# Born suppression of bifluoride formation in alcohol films

A liquid film on an oxide takes up hydrogen fluoride from the vapour and ionises it by two reactions:

$$2\,\mathrm{HF}\rightleftharpoons \mathrm{H^+}+\mathrm{HF_2^-},\tag{1}$$

$$\mathrm{HF}\rightleftharpoons \mathrm{H^+}+\mathrm{F^-}.\tag{2}$$

We derive the factor by which the bifluoride concentration $[\mathrm{HF_2^-}]$ changes when a water film is replaced by an alcohol film under the same HF pressure and at the same temperature.

## 1. Conventions and premises

**Conventions.**

- Units are SI. $e$ is the elementary charge, $k$ the Boltzmann constant, $\varepsilon_0$ the vacuum permittivity and $T$ the absolute temperature.
- Chemical potentials are per particle.
- The index $s$ labels the film: $s=w$ for water, $s=a$ for alcohol. $\varepsilon_s$ is its static relative permittivity. A difference $\Delta$ means alcohol minus water.
- The index $i$ labels the ion: $+$ for $\mathrm{H^+}$, $-$ for $\mathrm{HF_2^-}$, $F$ for $\mathrm{F^-}$. The charge numbers are $z_+=1$ and $z_-=z_F=-1$. $\mathrm{H^+}$ denotes the solvated proton.
- Square brackets denote concentrations of free ions per volume. With one standard concentration $c^\circ$ for both films,

$$h=\frac{[\mathrm{H^+}]}{c^\circ},\qquad b=\frac{[\mathrm{HF_2^-}]}{c^\circ},\qquad f=\frac{[\mathrm{F^-}]}{c^\circ}.$$

**Premises.**

- **P1, reservoir.** Each film is in equilibrium at temperature $T$ with a vapour in which monomeric HF is an ideal gas of fixed partial pressure $p$. Both $T$ and $p$ are the same for the two films.
- **P2, continuum.** Each film is a homogeneous, isotropic, linear and incompressible dielectric. The solutes do not change $\varepsilon_s$. The film is treated as an unbounded, electrically neutral bulk phase.
- **P3, Born ions.** Ion $i$ is a sphere of radius $r_i$ with the charge $z_ie$ spread uniformly over its surface. The dielectric begins at that surface. Each radius is the same in both films.
- **P4, equal short-range terms.** All contributions to the standard chemical potential of an ion other than its charging work are collected in $\mu_i^*$. These include internal bonding, cavity formation and chemical binding to the solvent. $\mu_i^*$ is the same in both films.
- **P5, ideal dilution.** All solutes have activity coefficient 1, and the solvent has activity 1.
- **P6, pure acid.** The ions present are $\mathrm{H^+}$, $\mathrm{HF_2^-}$ and $\mathrm{F^-}$. The model contains no added electrolyte, no ions from self-ionisation of the solvent and no etch products.
- **P7, bifluoride dominance.** In both films $\mathrm{HF_2^-}$ carries the anionic charge, in the sense of the limit $f/b\to0$.

Sections 2 to 4 use P1 to P6. P7 enters in Section 5 and is lifted in Section 6.

## 2. Charging work of one ion

Put a charge $q$ on a sphere of radius $r$ in a medium of relative permittivity $\varepsilon$. Let $\rho$ be the distance from the centre. By spherical symmetry the displacement field is radial. Gauss's law gives zero field for $\rho<r$, and for $\rho>r$

$$D=\frac{q}{4\pi\rho^2},\qquad E=\frac{D}{\varepsilon_0\varepsilon}=\frac{q}{4\pi\varepsilon_0\varepsilon\rho^2}.$$

The potential of the sphere relative to the distant medium is

$$\phi(q)=\int_r^\infty E\,d\rho=\frac{q}{4\pi\varepsilon_0\varepsilon r}.$$

Bringing up a further charge $dq$ costs the work $\phi(q)\,dq$. Charge the sphere reversibly from $0$ to $z_ie$, and use $z_i^2=1$:

$$W_i(\varepsilon)=\int_0^{z_ie}\frac{q\,dq}{4\pi\varepsilon_0\varepsilon r_i}=\frac{e^2}{8\pi\varepsilon_0\varepsilon r_i}.\tag{3}$$

The energy of the field in a linear medium gives the same value:

$$\int_{r_i}^\infty\frac12\,ED\;4\pi\rho^2\,d\rho=\frac{e^2}{8\pi\varepsilon_0\varepsilon}\int_{r_i}^\infty\frac{d\rho}{\rho^2}=\frac{e^2}{8\pi\varepsilon_0\varepsilon r_i}.$$

Reversible work at constant temperature is a change of Helmholtz free energy. The medium is incompressible (P2), so there is no volume work and $W_i$ is also the change of Gibbs energy. By P4 the standard chemical potential of the ion in film $s$ is then

$$\mu_{i,s}^\circ=\mu_i^*+W_i(\varepsilon_s).\tag{4}$$

Subtract the value in water from the value in alcohol. $\mu_i^*$ cancels by P4, and $r_i$ is common to both terms by P3:

$$\Delta\mu_i^\circ=\frac{e^2}{8\pi\varepsilon_0r_i}\left(\frac1{\varepsilon_a}-\frac1{\varepsilon_w}\right).\tag{5}$$

This is the Born transfer energy. It is independent of the sign of the charge, and it is positive for $\varepsilon_a<\varepsilon_w$.

Define a length $\ell_0$, a permittivity contrast $\eta$ and a reduced transfer energy $g_i$:

$$\ell_0=\frac{e^2}{4\pi\varepsilon_0kT},\qquad \eta=\frac1{\varepsilon_a}-\frac1{\varepsilon_w},\qquad g_i=\frac{\Delta\mu_i^\circ}{kT}=\frac{\ell_0\,\eta}{2r_i}.\tag{6}$$

## 3. Chemical potentials

**Hydrogen fluoride.** Refer the HF activity to the ideal gas at a standard pressure $p^\circ$, with standard chemical potential $\mu_g^\circ$. Phase equilibrium (P1) makes the chemical potential of dissolved HF equal to that of the vapour:

$$\mu_{\mathrm{HF}}=\mu_g^\circ+kT\ln\lambda,\qquad \lambda=\frac{p}{p^\circ}.\tag{7}$$

The right side contains no property of the film. "Fixed HF activity" means the same $\lambda$ on this common scale, and hence the same $\mu_{\mathrm{HF}}$ in both films.

**Ions.** Let $\psi_s$ be the mean electrostatic potential in the interior of film $s$. By P5 an ion of concentration $c_i$ has the electrochemical potential

$$\tilde\mu_i=\mu_{i,s}^\circ+kT\ln\frac{c_i}{c^\circ}+z_ie\psi_s.\tag{8}$$

## 4. Mass action in the two films

Let reaction (1) take place $d\xi$ times at constant temperature and pressure. The Gibbs energy changes by $(\tilde\mu_++\tilde\mu_--2\mu_{\mathrm{HF}})\,d\xi$. At equilibrium this vanishes:

$$\tilde\mu_++\tilde\mu_-=2\mu_{\mathrm{HF}}.\tag{9}$$

Insert (7) and (8). The terms $+e\psi_s$ and $-e\psi_s$ cancel, leaving

$$\mu_{+,s}^\circ+\mu_{-,s}^\circ+kT\ln(h_sb_s)=2\mu_g^\circ+2kT\ln\lambda.$$

Divide by $kT$ and exponentiate:

$$h_sb_s=K_s\lambda^2,\qquad K_s=\exp\left[-\frac{\mu_{+,s}^\circ+\mu_{-,s}^\circ-2\mu_g^\circ}{kT}\right].\tag{10}$$

For reaction (2) the equilibrium condition is $\tilde\mu_++\tilde\mu_F=\mu_{\mathrm{HF}}$. The same steps give

$$h_sf_s=L_s\lambda,\qquad L_s=\exp\left[-\frac{\mu_{+,s}^\circ+\mu_{F,s}^\circ-\mu_g^\circ}{kT}\right].\tag{11}$$

Now divide each constant in alcohol by its value in water. $\mu_g^\circ$ cancels, and the remaining differences are the transfer energies (5):

$$\frac{K_a}{K_w}=\exp[-(g_++g_-)],\qquad \frac{L_a}{L_w}=\exp[-(g_++g_F)].\tag{12}$$

Equations (10) and (12) fix the change of the product $hb$. A further condition is needed to fix the change of $b$.

## 5. Electroneutrality and the suppression factor

By P2 and P6 the charges in each film balance:

$$h_s=b_s+f_s.\tag{13}$$

Under P7 this becomes $h_s=b_s$. Equation (10) then reads $b_s^2=K_s\lambda^2$, with the positive root

$$b_s=\lambda\sqrt{K_s}.\tag{14}$$

This root is a minimum of the free energy. To see this, form equal amounts $b$ of the two ions from reservoir HF. By (7), (8) and (10), each further pair costs $kT\,[\,2\ln b-\ln(K_s\lambda^2)\,]$. Integrate from $0$ to $b$. The free energy per volume, in units of $kT$ times the number density corresponding to $c^\circ$, is

$$\Phi(b)=2b(\ln b-1)-b\ln(K_s\lambda^2).$$

$\Phi'(b)=0$ reproduces (14). Since $\Phi''(b)=2/b>0$, the stationary point is the unique minimum.

Divide (14) for the alcohol by (14) for water. $\lambda$ cancels by P1, and (12) gives

$$S\equiv\sqrt{\frac{K_a}{K_w}}=\exp\left[-\frac{g_++g_-}{2}\right],\qquad \frac{b_a}{b_w}=S.\tag{15}$$

Insert (6).

**Result.** Under P1 to P7,

$$\boxed{\;\frac{[\mathrm{HF_2^-}]_a}{[\mathrm{HF_2^-}]_w}=S=\exp\left[-\frac{e^2}{16\pi\varepsilon_0kT}\left(\frac1{r_+}+\frac1{r_-}\right)\left(\frac1{\varepsilon_a}-\frac1{\varepsilon_w}\right)\right]\;}\tag{16}$$

The $16\pi$ is the product of three factors: $4\pi$ from Coulomb's law, 2 from the charging integral (3), and 2 from the square root in (14). Because $h_s=b_s$, the proton concentration changes by the same factor $S$. Neither $p$ nor the $\mu_i^*$ appear in (16).

**Why both ions share one factor.** The potentials $\psi_s$ cancel from (10), so their difference can be chosen freely. Choose it so that $\tilde\mu_+$ is the same in both films. By (9), $\tilde\mu_-$ is then the same in both films too. With $u=e\,\Delta\psi/kT$, equation (8) gives

$$\frac{h_a}{h_w}=\exp(-g_+-u),\qquad \frac{b_a}{b_w}=\exp(-g_-+u).$$

Neutrality in both films makes these two ratios equal, so $u=(g_--g_+)/2$. Substituting back turns each exponent into $-(g_++g_-)/2$, in agreement with (15). Each ion thus bears the mean of the two transfer energies.

**Form in Bjerrum lengths.** The Bjerrum length $\ell_s=\ell_0/\varepsilon_s$ is the distance at which two elementary charges in film $s$ have a Coulomb energy of magnitude $kT$. Let $\bar r$ be the harmonic mean radius, $2/\bar r=1/r_++1/r_-$. Since $\ell_0\eta=\ell_a-\ell_w$,

$$\ln S=-\frac{\ell_a-\ell_w}{2\bar r}.\tag{17}$$

Three consequences follow.

1. $S<1$ for $\varepsilon_a<\varepsilon_w$: the film of lower permittivity holds less bifluoride.
2. Multiplying both radii by $\kappa$ divides $\ln S$ by $\kappa$, so $S$ becomes $S^{1/\kappa}$.
3. Differentiating (17) gives the sensitivities

$$\frac{\partial\ln S}{\partial\ln\varepsilon_a}=\frac{\ell_a}{2\bar r},\qquad \frac{\partial\ln S}{\partial\ln\varepsilon_w}=-\frac{\ell_w}{2\bar r}.\tag{18}$$

The first exceeds the second in magnitude by the factor $\varepsilon_w/\varepsilon_a$.

## 6. A finite share of fluoride

Drop P7 and keep P1 to P6. Multiply (13) by $h_s$ and insert (10) and (11):

$$h_s^2=K_s\lambda^2+L_s\lambda.$$

Define the bifluoride share of the anions,

$$x_s=\frac{b_s}{b_s+f_s}=\frac{K_s\lambda}{K_s\lambda+L_s}.\tag{19}$$

P7 is the limit $x_s\to1$, that is $\lambda\gg L_s/K_s$. For any $\lambda>0$, equation (10) gives

$$b_s=\frac{K_s\lambda^2}{\sqrt{K_s\lambda^2+L_s\lambda}}=\lambda\sqrt{K_sx_s}.\tag{20}$$

**Order in HF pressure.** Take the logarithmic derivative of the first form in (20):

$$\frac{\partial\ln b_s}{\partial\ln\lambda}=2-\frac12\,\frac{2K_s\lambda+L_s}{K_s\lambda+L_s}=\frac{3-x_s}{2}.$$

The bifluoride concentration is proportional to $p$ in the limit $x_s\to1$ and to $p^{3/2}$ in the limit $x_s\to0$.

**Change of the share.** Dividing (10) by (11) gives $b_s/f_s=K_s\lambda/L_s$. By (12) the proton term cancels from the ratio of this quantity in the two films:

$$M\equiv\frac{b_a/f_a}{b_w/f_w}=\exp(g_F-g_-)=\exp\left[\frac{\ell_0\eta}{2}\left(\frac1{r_F}-\frac1{r_-}\right)\right].\tag{21}$$

Write $b_s/f_s=x_s/(1-x_s)$ and solve for $x_a$:

$$x_a=\frac{Mx_w}{1+(M-1)x_w}.\tag{22}$$

**Corrected ratio.** Divide (20) for the alcohol by (20) for water and use (22):

$$\frac{b_a}{b_w}=S\,C,\qquad C=\sqrt{\frac{x_a}{x_w}}=\sqrt{\frac{M}{1+(M-1)x_w}}.\tag{23}$$

For $x_w\to1$, $C\to1$ and (16) is recovered.

**Bound.** Suppose $\varepsilon_a<\varepsilon_w$ and $r_F<r_-$. Then $M>1$ by (21). Write the denominator in (23) in two ways:

$$1+(M-1)x_w=Mx_w+(1-x_w)=M-(M-1)(1-x_w).$$

For $0<x_w<1$ the first form exceeds $Mx_w$ and the second is less than $M$. Hence

$$1<C<\frac1{\sqrt{x_w}}.\tag{24}$$

$C>1$ means $x_a>x_w$. Under these two inequalities for the permittivities and radii, dominance of bifluoride in water therefore implies its dominance in the alcohol. The share in water alone bounds the correction to (16).

## 7. Role of the other premises

In this section $f/b\to0$ again, and each paragraph changes or adds one premise. $S$ keeps the value given by the exponential in (16).

**Added strong acid (P6).** Add a fully dissociated acid with an inert anion, at the same concentration $mc^\circ$ in both films. Neutrality becomes $h_s=b_s+m$, and (10) gives

$$b_s(b_s+m)=K_s\lambda^2,\qquad b_s=\frac{\sqrt{m^2+4K_s\lambda^2}-m}{2}.$$

Divide the first equation for the alcohol by that for water:

$$\frac{b_a}{b_w}=S^2\,\frac{b_w+m}{b_a+m}.\tag{25}$$

Let $S<1$ and $m>0$. The root $b_s$ increases with $K_s$, so $b_a<b_w$. The last fraction in (25) then lies between 1 and $b_w/b_a$, which gives

$$S^2<\frac{b_a}{b_w}<S.$$

For $m\to\infty$ at fixed $K_s\lambda^2$ the fraction tends to 1 and the ratio to $S^2$. With the proton concentration held fixed, bifluoride bears both transfer energies in full.

**Equal HF concentration in place of equal activity (P1).** Let dissolved HF have the standard chemical potential $\mu_{\mathrm{HF},s}^\circ$. By P5 and (7),

$$\frac{[\mathrm{HF}]_s}{c^\circ}=B_s\lambda,\qquad B_s=\exp\left[\frac{\mu_g^\circ-\mu_{\mathrm{HF},s}^\circ}{kT}\right].$$

Equal concentrations in the two films require $\lambda_a/\lambda_w=B_w/B_a$. Equation (14) then gives $b_a/b_w=S\,B_w/B_a$. This coincides with (16) when the two solubility constants $B_s$ are equal.

**Neutral ion pairs.** Allow the ions to form neutral pairs, with P2 and P5 still in force. The pairs carry no charge, so (13) is unchanged. The reservoir replaces the HF bound in them, so $\lambda$ is unchanged. Equation (16) therefore still holds for the free ions.

**Unequal short-range terms (P4).** Let $\mu_+^*+\mu_-^*$ be larger in the alcohol by $\delta$. By (10), $K_a/K_w$ gains the factor $\exp(-\delta/kT)$. By (14),

$$\frac{b_a}{b_w}=S\exp\left(-\frac{\delta}{2kT}\right).$$

**Non-ideal ions (P5).** Give the two ions the mean activity coefficient $\gamma_s=\sqrt{\gamma_{+,s}\gamma_{-,s}}$ in film $s$. Equation (10) becomes $\gamma_s^2h_sb_s=K_s\lambda^2$. Then $b_s=\lambda\sqrt{K_s}/\gamma_s$, and $b_a/b_w=S\,\gamma_w/\gamma_a$.

**Oxide removal.** Assume a removal rate $v=v_0h^\alpha b^\beta$, with the same $v_0$, $\alpha$ and $\beta$ under both films. Assume also that the films keep the equilibrium composition of P1 to P7 during removal. Both $h$ and $b$ change by $S$, so

$$\frac{v_a}{v_w}=S^{\alpha+\beta}.\tag{26}$$

## 8. Numerical illustration: 1-propanol against water

Two model films stand for 1-propanol and water at 30 °C, that is $T=$ 303.15 K. All parameters below are assumed round values, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| $\varepsilon_w$, model water film | 80 |
| $\varepsilon_a$, model 1-propanol film | 20 |
| $r_+$ | 0.25 nm |
| $r_-$ | 0.2 nm |
| $r_F$ | 0.15 nm |
| $x_w$, used for the fluoride correction | 0.9 |

**Scales.** The thermal energy is $kT=$ 26.1 meV. Equation (6) gives $\ell_0=$ 55.1 nm and $\eta=$ 0.0375. The Bjerrum lengths are $\ell_w=$ 0.689 nm and $\ell_a=$ 2.76 nm. The harmonic mean radius is $\bar r=$ 0.222 nm.

**Born energies**, from (3), (5) and (6):

| Ion | $W_i(\varepsilon_w)$ / meV | $W_i(\varepsilon_a)$ / meV | $\Delta\mu_i^\circ$ / meV | $g_i$ |
|---|---|---|---|---|
| $\mathrm{H^+}$ | 36.0 | 144.0 | 108.0 | 4.13 |
| $\mathrm{HF_2^-}$ | 45.0 | 180.0 | 135.0 | 5.17 |
| $\mathrm{F^-}$ | 60.0 | 240.0 | 180.0 | 6.89 |

**Suppression.** The two ions of reaction (1) have $g_++g_-=$ 9.30. By (12) the equilibrium constant changes by the factor $K_a/K_w=$ 9.13 × 10⁻⁵. Its square root is the bifluoride ratio (16):

$S=$ 0.00955, or $1/S=$ 105.

By (26), a removal rate of first order in bifluoride and zero order in protons falls by the same factor.

**Sensitivity.** Equation (18) gives $\partial\ln S/\partial\ln\varepsilon_a=$ 6.20 and $\partial\ln S/\partial\ln\varepsilon_w=$ −1.55. Enlarging both radii by an assumed factor $\kappa=$ 1.2 raises $S$ to 0.0207.

**Fluoride correction.** Equation (21) gives $M=$ 5.60. By (22) the bifluoride share rises from 0.9 in the water film to 0.981 in the propanol film. The correction (23) is $C=$ 1.044, below the bound 1.054 of (24). The corrected ratio is $b_a/b_w=$ 0.00997.

With or without this correction, the model 1-propanol film holds about one hundredth of the free bifluoride concentration of the model water film under the same HF pressure.

The ratio $b_a/b_w$ falls ever more steeply on a logarithmic scale as $\varepsilon_a$ decreases from $\varepsilon_w=$ 80, where the three plotted curves meet at 1. They show, for $f/b\to0$ and $T=$ 303.15 K, the factor $S$ of (16) with $r_+=$ 0.25 nm and $r_-=$ 0.2 nm, the factor $S^{1/\kappa}$ for radii enlarged by $\kappa=$ 1.2, and the limit $S^2$ of (25) for a large excess of added strong acid. At the 1-propanol value $\varepsilon_a=$ 20, the larger radii raise the ratio by a factor of 2.2, whereas the excess acid lowers it by a further factor of 105.

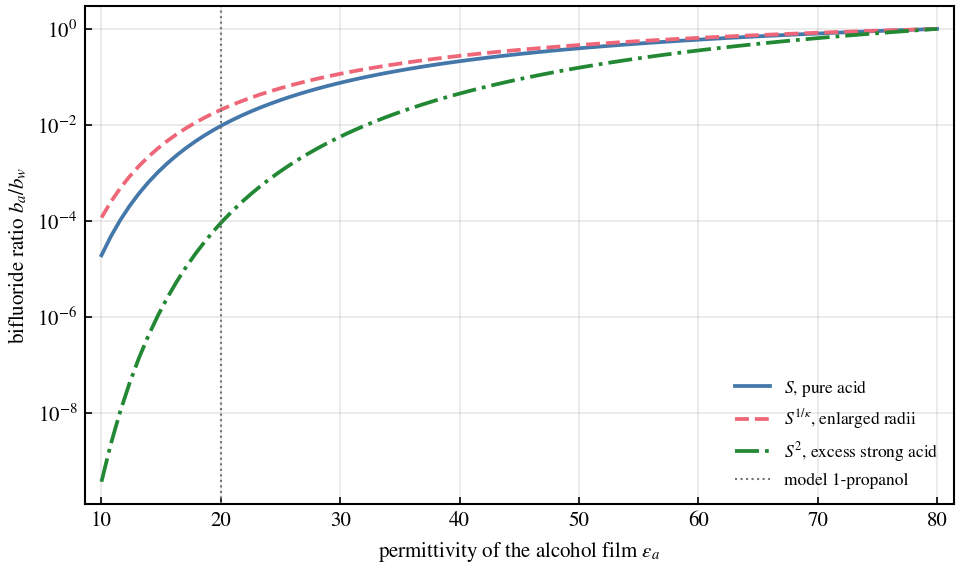

